# Optimum recess depth for a tunnelling contact to a polarisation-induced electron gas

Recessing a ScAlN barrier under a contact metal has two opposite effects. A thinner barrier is easier to tunnel through, but it leaves fewer electrons in the GaN beneath it. This page derives the remaining barrier thickness $t$ that gives the least contact resistance, then infers the model parameters from contact readings.

## Model

**Sheet density.** Let $e>0$ be the elementary charge, $\sigma>0$ the net bound sheet charge at the ScAlN/GaN interface and $\varepsilon$ the barrier permittivity. The premises are:

- the barrier holds no free or dopant charge;
- the field in the GaN below the electron gas is zero;
- $\sigma$ and the Fermi energy $E_F$ above the GaN band edge at the interface do not depend on $t$.

The barrier's conduction-band edge lies $\phi_B$ above the Fermi level at the metal and $\Delta E_c-E_F$ above it at the interface. The band edge therefore drops by $\Phi=\phi_B-\Delta E_c+E_F$ across the barrier, and $\Phi>0$ is assumed. The field magnitude is $\Phi/(et)$, and Gauss's law gives $\varepsilon\Phi/(et)=\sigma-en_s$. Hence

$$n_s=n_\infty\left(1-\frac{t_c}{t}\right),\qquad n_\infty=\frac{\sigma}{e},\qquad t_c=\frac{\varepsilon\Phi}{e\sigma}.$$

In this model the gas is empty at $t=t_c$, so a contact needs $t>t_c$. For constant mobility $\mu$, the sheet resistance under the metal is

$$R_{sh}=\frac{R_\infty}{1-t_c/t},\qquad R_\infty=\frac{1}{e\mu n_\infty}.$$

**Tunnelling.** The contact resistivity is taken as $\rho_c=\rho_0e^{2\kappa t}$, with $\rho_0$ and $\kappa$ independent of $t$.

**Current transfer.** For a contact of width $W$ and length $L$, let $V(x)$ be the voltage of the gas relative to the metal and $I(x)$ the current in the gas. Then $V'=-R_{sh}I/W$ and $I'=-WV/\rho_c$, so

$$V''=\frac{V}{L_T^2},\qquad L_T=\sqrt{\rho_c/R_{sh}}.$$

With $I(L)=0$, the solution is $V\propto\cosh[(L-x)/L_T]$. The width-normalised contact resistance is

$$r=\frac{WV(0)}{I(0)}=\sqrt{\rho_cR_{sh}}\,\coth\frac{L}{L_T}.$$

A long contact has $L\gg L_T$, for which $r=\sqrt{\rho_cR_{sh}}$.

## Optimum thickness

For a long contact,

$$\ln r=\tfrac12\ln(\rho_0R_\infty)+\kappa t-\tfrac12\ln\left(1-\frac{t_c}{t}\right),$$

$$\frac{d\ln r}{dt}=\kappa-\frac{t_c}{2t(t-t_c)}.$$

The subtracted term falls steadily from infinity to zero as $t$ rises from $t_c$. The derivative therefore changes sign once, from negative to positive, and its zero is the minimum. Solving $t(t-t_c)=t_c/(2\kappa)$ and keeping the root above $t_c$ gives

$$\boxed{t^*=\frac{t_c}{2}\left[1+\sqrt{1+\frac{2}{\kappa t_c}}\right]}$$

The prefactors $\rho_0$ and $R_\infty$ do not enter. From an as-grown thickness $t_0$, the optimum recess depth is $t_0-t^*$.

## Exercise: infer the parameters

The following readings were made up for this exercise and rounded like data. They describe three contacts on one model ScAlN/GaN heterostructure with an as-grown barrier of 10 nm. Each contact is 20 µm long.

| Contact | Remaining thickness $t_i$ (nm) | Contact resistance $r_i$ (Ω mm) |
|---|---|---|
| 1 | 1.7 | 0.212 |
| 2 | 2.4 | 0.339 |
| 3 | 3.1 | 0.827 |

The sheet resistance under the metal of contact 2 is $R_2$ = 400 Ω. Each $r_i$ has a relative standard error $s$ = 2 %, and $R_2$ has $s_R$ = 3 %. All four errors are independent, and the thicknesses are taken as exact.

Find $t_c$, $\kappa$, $R_\infty$, $\rho_0$ and the optimum recess depth, with their standard errors.

## Solution

**Step 1: isolate $t_c$.** Write $y_i=\ln(r_i/1\ \Omega\,\mathrm{mm})$. The thicknesses are equally spaced by $h=t_2-t_1$, so the combination $D=y_1-2y_2+y_3$ removes both the prefactor and $\kappa$. With $a=t_2-t_c$,

$$e^{-2D}=\frac{1-h^2/a^2}{1-h^2/t_2^2},$$

$$t_c=t_2-a,\qquad a=\frac{h}{\sqrt{1-(1-h^2/t_2^2)e^{-2D}}}.$$

Any $D>0$ gives $0<t_c<t_1$. A pure exponential would give $D=0$, so the upward curvature of $\ln r$ carries the information on depletion. Here $D$ = 0.422.

**Step 2: find $\kappa$.** With $S=y_3-y_1$,

$$\kappa=\frac{1}{2h}\left[S+\frac12\ln\frac{t_1(a+h)}{t_3(a-h)}\right].$$

**Step 3: separate the prefactors.** The sheet-resistance reading gives

$$R_\infty=R_2\left(1-\frac{t_c}{t_2}\right),\qquad \rho_0=\frac{r_2^2}{R_2}e^{-2\kappa t_2}.$$

**Step 4: check the long-contact premise.** Since $\rho_c$ rises and $R_{sh}$ falls with $t$, contact 3 has the largest transfer length. The inferred parameters give it $L_T$ = 2.85 µm, for which $\coth(L/L_T)-1$ = 1.6 × 10⁻⁶. This is smaller than the relative reading error, so the long-contact formula is consistent with the data.

## How the data errors carry through

The following is first-order propagation. Because the $y_i$ have independent errors $s$, the variances of $D$ and $S$ are $6s^2$ and $2s^2$, and their covariance is $-s^2+s^2=0$.

Let $b=a/h$, which exceeds 1. Differentiating steps 1 and 2 gives

$$\delta t_c=B\,\delta D,\qquad B=a(b^2-1),$$

$$\delta\kappa=\frac{\delta S}{2h}+\frac{b}{2h}\,\delta D.$$

The standard errors are therefore

$$s_{t_c}=\sqrt6\,B\,s,\qquad s_\kappa=\frac{s}{\sqrt2\,h}\sqrt{1+3b^2}.$$

For the optimum, differentiate $t^*(t^*-t_c)=t_c/(2\kappa)$:

$$\delta t^*=P\,\delta t_c-Q\,\delta\kappa,$$

$$P=\frac{t^*+1/(2\kappa)}{2t^*-t_c},\qquad Q=\frac{t_c}{2\kappa^2(2t^*-t_c)}.$$

The errors of $t_c$ and $\kappa$ share $\delta D$, so they must be combined before squaring:

$$s_{t^*}=s\sqrt{6\left(PB-\frac{Qb}{2h}\right)^2+\frac{Q^2}{2h^2}}.$$

The minus sign expresses a partial compensation: an error in $D$ moves $t_c$ and $\kappa$ in the same direction, while they move $t^*$ in opposite directions.

For the prefactors, $\delta\ln R_\infty=\delta\ln R_2-\delta t_c/a$ and $\delta\ln\rho_0=2\,\delta y_2-2t_2\,\delta\kappa-\delta\ln R_2$. Collecting the coefficients of each $\delta y_i$ gives

$$s_{\ln R_\infty}^2=s_R^2+6s^2(b^2-1)^2,$$

$$s_{\ln\rho_0}^2=s_R^2+s^2\left[4\left(1+\frac{bt_2}{h}\right)^2+\frac{2t_2^2}{h^2}(1+b^2)\right].$$

## Inferred values

- Critical thickness: $t_c$ = 1.501 ± 0.029 nm.
- Decay constant: $\kappa$ = 1.50 ± 0.05 nm⁻¹.
- Sheet resistance without depletion: $R_\infty$ = 150 Ω, with $s_{\ln R_\infty}$ = 0.044.
- Resistivity prefactor: $\rho_0$ = 2.1 × 10⁻⁹ Ω cm², with $s_{\ln\rho_0}$ = 0.27.
- Optimum remaining thickness: $t^*$ = 1.782 ± 0.022 nm.
- Optimum recess depth: $t_0-t^*$ = 8.218 ± 0.022 nm, with $t_0$ taken as exact.

The optimum lies between the thicknesses of contacts 1 and 2. The model predicts $r$ = 0.207 Ω mm there, below all three readings. The larger logarithmic error of $\rho_0$ comes from extrapolating the tunnelling exponential to $t=0$; $t^*$ does not depend on that prefactor.

Remaining thickness $t$ is varied in the plot of the long-contact resistance $r$, with $t_c$ = 1.501 nm, $\kappa$ = 1.50 nm⁻¹, $R_\infty$ = 150 Ω and $\rho_0$ = 2.1 × 10⁻⁹ Ω cm² held fixed; a second curve leaves out depletion by setting $R_{sh}=R_\infty$. Depletion turns the steady tunnelling rise into a curve with a minimum at $t^*$, which climbs steeply on the thin side as $t$ approaches $t_c$. The three readings lie on this curve because the parameters were solved from them.

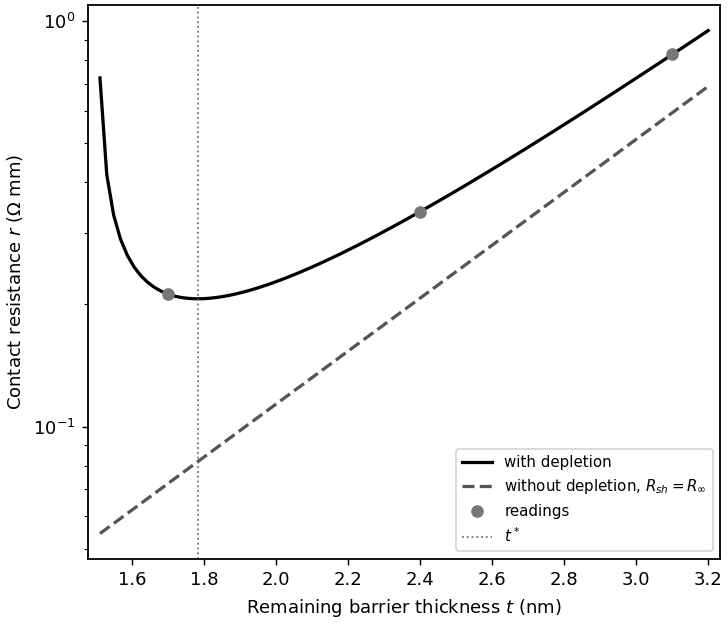

